# Density matrix expansion: the cost of freezing its wave number

The density matrix expansion (DME) turns the density, its gradient and the kinetic energy density at a point into an exchange energy at that point. A functional of these ingredients is a meta-GGA. The expansion contains a wave number $k$. **The attempt in Section 2 fixes $k$ at the local Fermi wave number, and its result is wrong.**

## 1. Conventions and surface model

Formulas are in Hartree atomic units. The $N$ electrons are spin-unpolarised and fill real orthonormal orbitals $\phi_i$, two to each. The density matrix, density and kinetic energy density are

$$\rho_1(\mathbf r_1,\mathbf r_2)=2\sum_i\phi_i(\mathbf r_1)\phi_i(\mathbf r_2),\qquad n=2\sum_i\phi_i^2,\qquad \tau=\sum_i|\nabla\phi_i|^2 .$$

The local reference quantities are

$$k_F=(3\pi^2n)^{1/3},\quad \tau_{\rm unif}=\frac{3}{10}k_F^2n,\quad \tau_W=\frac{|\nabla n|^2}{8n},\quad p=\frac{|\nabla n|^2}{(2k_Fn)^2},$$

so that $\tau_W/\tau_{\rm unif}=5p/3$. The exchange energy per electron is written $\varepsilon_x=\varepsilon_{\rm unif}F_x$, where $\varepsilon_{\rm unif}=-3k_F/(4\pi)$ and $F_x$ is the enhancement factor.

Describe a pair of points by its separation $\mathbf u$ and a reference point $\mathbf r$ on the line between them:

$$\mathbf r_1=\mathbf r+(\lambda-1)\mathbf u,\qquad \mathbf r_2=\mathbf r+\lambda\mathbf u,\qquad \tfrac12\le\lambda\le1 .$$

The choice $\lambda=1/2$ is the midpoint. Three abbreviations recur:

$$\mu=2\lambda-1,\qquad a=\lambda^2-\lambda+\tfrac12=\tfrac14(1+\mu^2),\qquad y=\mu^2p .$$

With $\langle\dots\rangle$ the average over directions of $\mathbf u$, the exchange hole $h$, its energy and the number of electrons $Q$ that it removes are

$$h=-\frac{\langle\rho_1^2\rangle}{2n},\qquad \varepsilon_x=2\pi\int_0^\infty u\,h\,du,\qquad Q=-4\pi\int_0^\infty u^2h\,du. \tag{1}$$

The change of coordinates has unit Jacobian, so $E_x=\int n\,\varepsilon_x\,d^3r$ for any $\lambda$. Orthonormality gives $\iint\rho_1^2\,d^3r_1\,d^3r_2=2N$, and therefore the sum rule

$$\int n\,(Q-1)\,d^3r=0. \tag{2}$$

Averaged over the electrons, the hole removes one electron.

**The surface.** Jellium replaces the ions by a uniform positive background, here filling $z<0$. The model of the aluminium surface has an assumed density parameter $r_s$ = 2 bohr, which sets the bulk density $n_0=3/(4\pi r_s^3)$. The bulk Fermi wave number is then $k_0$ = 18.1 nm⁻¹, and the bulk exchange energy per electron is $\varepsilon_0$ = −6.23 eV.

An orbital bound by the work function $\Phi$, with no momentum parallel to the surface, decays into a flat vacuum potential as $e^{-\kappa z}$, with $\kappa=\sqrt{2\Phi}$. The compiled value for Al(100), $\Phi$ = 4.31 eV (Tran 2019), gives $\kappa$ = 10.6 nm⁻¹. We assume the profiles

$$\nu=\frac{n}{n_0}=\frac{1}{1+e^{2\kappa z}},\qquad \tau=\tau_{\rm unif}+\tau_W, \tag{3}$$

and an assumed reference point $\lambda$ = 0.7. All surface results below belong to this model.

Differentiating (3) gives $p=p_0(1-\nu)^2\nu^{-2/3}$, with $p_0=(\kappa/k_0)^2$ = 0.344. Since $|dz|=d\nu/[2\kappa\nu(1-\nu)]$, the exchange part of the surface energy is

$$\sigma_x=\int n\,(\varepsilon_x-\varepsilon_0)\,dz=S\int_0^1\frac{1-\nu^{1/3}F_x}{1-\nu}\,d\nu,\qquad S=\frac{n_0|\varepsilon_0|}{2\kappa}. \tag{4}$$

## 2. The attempt (wrong)

**Step 1: expand in the separation.** At coincident points, $\nabla_1\rho_1=\nabla n/2$, $\nabla_1\cdot\nabla_2\rho_1=2\tau$ and $\nabla_1^2\rho_1=\nabla^2n/2-2\tau$, and likewise with 1 and 2 exchanged. With its quadratic term averaged over directions, the Taylor series is

$$\rho_1=n+\frac{\mu}{2}\,\mathbf u\cdot\nabla n+\frac{u^2}{6}\left(a\nabla^2n-2\tau\right)+\dots \tag{5}$$

**Step 2: make the terms decay.** A polynomial in $u$ cannot be integrated to infinity in (1). Replace the powers by spherical Bessel functions of $x=ku$, for which $3j_1(x)/x=1-x^2/10+\dots$ and $j_3(x)=x^3/105+\dots$ The form adopted is

$$\rho_1\approx 3n\frac{j_1(ku)}{ku}+\frac{105\,j_3(ku)}{2k^3u^2}\,\mu|\nabla n|\cos\theta+\frac{35\,j_3(ku)}{2k^3u}\,B, \tag{6}$$

$$B=a\nabla^2n-2\tau+\tfrac35k^2n,$$

where $\theta$ is the angle between $\mathbf u$ and $\nabla n$. It reproduces (5) through order $u^2$. At the midpoint the gradient term vanishes and $B=\nabla^2n/4-2\tau+3k^2n/5$.

**Step 3: identify the wave number.** The uniform gas has $\rho_1=3n\,j_1(k_Fu)/(k_Fu)$, which looks like the first term of (6). The attempt concludes that, at every point,

$$k=k_F\qquad\text{(wrong)}. \tag{7}$$

**Step 4: form the hole.** Square (6), average over directions with $\langle\cos\theta\rangle=0$ and $\langle\cos^2\theta\rangle=1/3$, and truncate by dropping the term in $B^2$:

$$h=-\frac{9n}{2}\frac{j_1^2}{k^2u^2}-\frac{105}{2}\frac{j_1j_3}{k^4u^2}B-\frac{3675}{8}\frac{j_3^2}{k^6u^4}\frac{\mu^2|\nabla n|^2}{n}. \tag{8}$$

The Weber–Schafheitlin integrals

$$\int_0^\infty\frac{j_1^2}{x}dx=\frac14,\qquad\int_0^\infty\frac{j_1j_3}{x}dx=\frac1{36},\qquad\int_0^\infty\frac{j_3^2}{x^3}dx=\frac1{360}$$

turn (1) into

$$\varepsilon_x=-\frac{9\pi n}{4k^2}-\frac{35\pi B}{12k^4}-\frac{245\pi\mu^2|\nabla n|^2}{96\,nk^4}. \tag{9}$$

**Step 5: remove the Laplacian.** For slowly varying densities, the second-order gradient expansion reads $\tau=\tau_{\rm unif}+\tau_W/9+\nabla^2n/6$. As part of the definition of the functional, we use it to replace $\nabla^2n$ at all densities. Then

$$B=2\tau_{\rm unif}\left(\frac{k^2}{k_F^2}-T\right),\qquad T=\frac{\tau-3a\,(\tau-\tau_{\rm unif}-\tau_W/9)}{\tau_{\rm unif}}.$$

Inserting (7) into (9) and dividing by $\varepsilon_{\rm unif}$ gives

$$F_x^{\rm wrong}=1+\frac79\left(1+\frac{35}{6}y-T\right). \tag{10}$$

**Step 6: apply it to the surface.** The profiles (3) have $T=1+\frac59(1-2\mu^2)p$. Hence $F_x^{\rm wrong}=1+Cp$, with $C=\frac{35}{162}(25\mu^2-2)$ = 0.432. The integral (4) becomes

$$\sigma_x^{\rm wrong}=S\left(3-\frac{\pi}{2\sqrt3}-\frac32\ln3-\frac{9}{10}Cp_0\right).$$

The **wrong answer** is 2.94 J/m².

## 3. The symptom: the hole removes too many electrons

Equation (10) gives $F_x=1$ in the uniform gas, so it passes a bulk test. The test that it fails is the sum rule. Write $k=fk_F$ and insert (8) into the integral for $Q$, using

$$\int_0^\infty j_1^2\,dx=\frac\pi6,\qquad\int_0^\infty j_1j_3\,dx=0,\qquad\int_0^\infty\frac{j_3^2}{x^2}dx=\frac{\pi}{315}.$$

The term in $B$ drops out, leaving

$$Q=\frac{1}{f^3}+\frac{70\,y}{9f^5}. \tag{11}$$

The attempt has $f=1$, so $Q=1+70y/9$. At the jellium edge its hole removes 1.17 electrons, and at $z$ = 0.2 nm it removes 8.16. Because $y\ge0$, no region has a deficit to offset this excess, and (2) is violated. Each face of a thick slab contributes

$$\int n\,(Q-1)\,dz=\frac{35}{4}\,\frac{\mu^2n_0\kappa}{k_0^2},$$

which is 9.12 electrons per nm² where the sum rule demands zero.

The energy shows a second symptom. Far outside the metal $p\to p_0\nu^{-2/3}$, so

$$\varepsilon_x^{\rm wrong}\to Cp_0\,\varepsilon_0\,\nu^{-1/3}.$$

With $C>0$, this falls exponentially towards $-\infty$ as $z$ grows. At $z$ = 0.4 nm it is −16.2 eV: an electron in the vacuum tail has a more negative exchange energy than one in the bulk.

## 4. The faulty line

The fault is equation (7). The uniform gas supports $k=k_F$ where the density is constant, and says nothing about $k$ where it varies.

Nor does the Taylor series fix $k$. At order $u^2$, the first term of (6) contributes $-nk^2u^2/10$, and the part $3k^2n/5$ of $B$ contributes $+nk^2u^2/10$. The two cancel, so (6) matches (5) for **any** positive $k$.

The same freedom appears in the expansion of a direction-averaged plane wave of wave number $q$, with $P_l$ the Legendre polynomials:

$$\frac{\sin qu}{qu}=\sum_{m=0}^\infty(-1)^m(4m+3)\,\frac{j_{2m+1}(ku)}{ku}\,\frac{P_{2m+1}(q/k)}{q/k}.$$

The first two terms carry the radial functions of the isotropic terms in (6). The left side contains no $k$, so the complete series is independent of it. The truncated series does depend on $k$, which is therefore a free parameter that needs a condition of its own.

Equation (11) also shows how the slip can hide. In the uniform gas, and at the midpoint $\lambda=1/2$, we have $y=0$, and $f=1$ gives $Q=1$. The excess appears when a shifted reference point meets a density gradient.

## 5. The mended derivation

Equations (8), (9) and (11) hold for any $k$. Keeping $k=fk_F$ in (9) gives

$$F_x=\frac1{f^2}+\frac{7}{9f^4}\left(f^2+\frac{35}{6}y-T\right). \tag{12}$$

A sufficient way to satisfy (2) is to require $Q=1$ at each point:

$$\frac1{f^3}+\frac{70\,y}{9f^5}=1. \tag{13}$$

The left side decreases monotonically with $f$, so there is one positive root, and it exceeds 1 when $y>0$. The hole's length scale $1/k$ shrinks until the hole holds one electron. Writing (13) as $f^5-f^2=70y/9$ gives the limits

$$f=1+\frac{70}{27}y+O(y^2)\quad(y\to0),\qquad f^5\to\frac{70}{9}y\quad(y\to\infty).$$

In the vacuum tail, (12) now grows as $p/f^4\propto p^{1/5}$. Thus $\varepsilon_x\propto n^{1/3}n^{-2/15}=n^{1/5}$, which tends to zero. Both symptoms are gone.

### The Tao–Mo form

Two replacements make the result explicit. First, inside the bracket of (12), replace $f^2$ by its first-order value $1+140y/27$. Since $140/27+35/6=595/54$,

$$F_x^{\rm TM}=\frac1{f^2}+\frac{7R}{9f^4}, \tag{14}$$

$$R=1+\frac{595}{54}(2\lambda-1)^2p-\frac{\tau-3\left(\lambda^2-\lambda+\frac12\right)\left(\tau-\tau_{\rm unif}-\tau_W/9\right)}{\tau_{\rm unif}}.$$

Second, replace the root of (13) by the interpolation

$$f=\left(1+\frac{700}{27}y+\beta y^2\right)^{1/10}. \tag{15}$$

Equations (14) and (15) are the Tao–Mo DME form, with parameters $\lambda$ and $\beta$. The interpolation has the small-$y$ slope of the root for any $\beta$. We take $\beta=(70/9)^2$, which also reproduces the large-$y$ limit. The two replacements leave $F_x$ unchanged to first order in $y$ and alter it at higher orders.

The coefficient $595/54$ thus contains the response of $k$ to the gradient: freezing $k$ leaves $35/6$ in its place.

### The VS98 form

The Van Voorhis–Scuseria form, VS98, uses the same freedom by prescribing $k^2=\gamma k_F^2$ instead of solving (13). Take the midpoint and keep the $B^2$ term of the squared expansion (6). It adds $-1225\,j_3^2B^2/(8nk^6u^2)$ to the hole. With $\int_0^\infty j_3^2\,dx/x=1/24$,

$$F_x=\frac1\gamma+\frac{7(\gamma-T)}{9\gamma^2}+\frac{49(\gamma-T)^2}{24\gamma^3}.$$

Define $w=\tau/\tau_{\rm unif}-1$. At the midpoint, $T=1+w/4+5p/36$. Choose $\gamma=1+c_1p+c_2w$, with $c_1\ge0$ and $0\le c_2<1$ so that $\gamma$ stays positive. Then $\gamma-T$ is a linear combination of $p$ and $w$, and

$$F_x=\frac{A_0}{\gamma}+\frac{A_1p+A_2w}{\gamma^2}+\frac{A_3p^2+A_4pw+A_5w^2}{\gamma^3}.$$

With the $A_i$ treated as adjustable constants, this inverse-power series in $\gamma$ is the VS98 form. Freezing $k$ sets $\gamma=1$ and reduces it to a polynomial in $p$ and $w$.

## 6. The size of the error

To first order in $y$ and $T-1$, subtracting either mended form from (10) gives

$$F_x^{\rm wrong}-F_x=\frac29\,(f^2-1)=\frac{280}{243}\,y.$$

The slip therefore changes the leading gradient correction itself. On the model surface, the full difference between (10) and (12) is

$$F_x^{\rm wrong}-F_x=Cp\left(1-\frac1{f^4}\right)+\frac{(f^2-1)(9f^2-7)}{9f^4}.$$

Both terms are positive for $C>0$ and $f>1$. The attempt makes $\varepsilon_x$ too negative throughout the profile and, by (4), makes $\sigma_x$ too small.

Compared with the normalised form, (12) with (13), and the Tao–Mo form, (14) with (15), the attempt agrees deep in the metal but runs the opposite way in the vacuum. The figure shows $\varepsilon_x$ across the model surface for $r_s$ = 2 bohr and $\lambda$ = 0.7. All three curves start from the bulk value $\varepsilon_0$; the two mended ones rise towards zero, while the wrong one turns over outside the jellium edge and falls below $\varepsilon_0$.

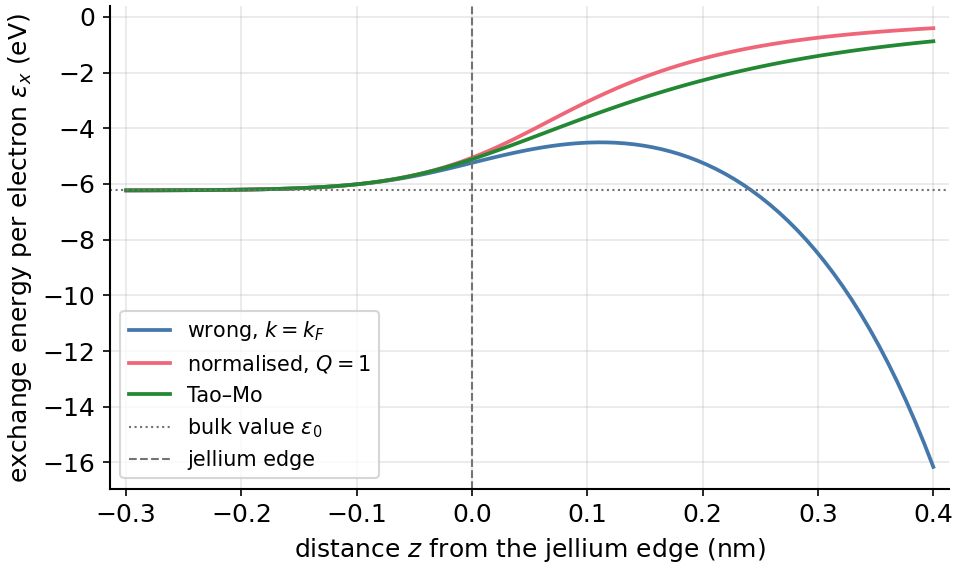

In the table, "normalised" means (12) with the root $f$ of (13), and "Tao–Mo" means (14) with (15).

| $z$ (nm) | $p$ | $Q$, wrong | root $f$ | $\varepsilon_x$, wrong (eV) | $\varepsilon_x$, normalised (eV) | $\varepsilon_x$, Tao–Mo (eV) |
|---|---|---|---|---|---|---|
| 0 | 0.137 | 1.17 | 1.05 | −5.24 | −5.06 | −5.11 |
| 0.1 | 1.22 | 2.52 | 1.25 | −4.52 | −3.05 | −3.59 |
| 0.2 | 5.76 | 8.16 | 1.57 | −5.24 | −1.50 | −2.28 |
| 0.4 | 100 | 125 | 2.65 | −16.2 | −0.405 | −0.875 |

Relative to the normalised hole, the attempt overstates $|\varepsilon_x|$ by 3.6% at the jellium edge and by a factor of 40 at $z$ = 0.4 nm. The surface energy stays finite because the weight $n$ turns the divergence into an integrand proportional to $n^{2/3}$. Integrating (4) gives:

| Functional | $\sigma_x$ (J/m²) |
|---|---|
| Wrong, $k=k_F$ | 2.94 |
| Normalised | 3.99 |
| Tao–Mo | 3.67 |

The two mended values differ by 0.32 J/m², which is the effect of the two replacements leading to (14) and (15). The wrong value lies 20% below the Tao–Mo value.

The wrong and normalised functionals share the hole (8) and differ in the choice of $k$, so their difference isolates the slip. Freezing $k$ at $k_F$ lowers the exchange surface energy of the model by 1.0 J/m², or 26%.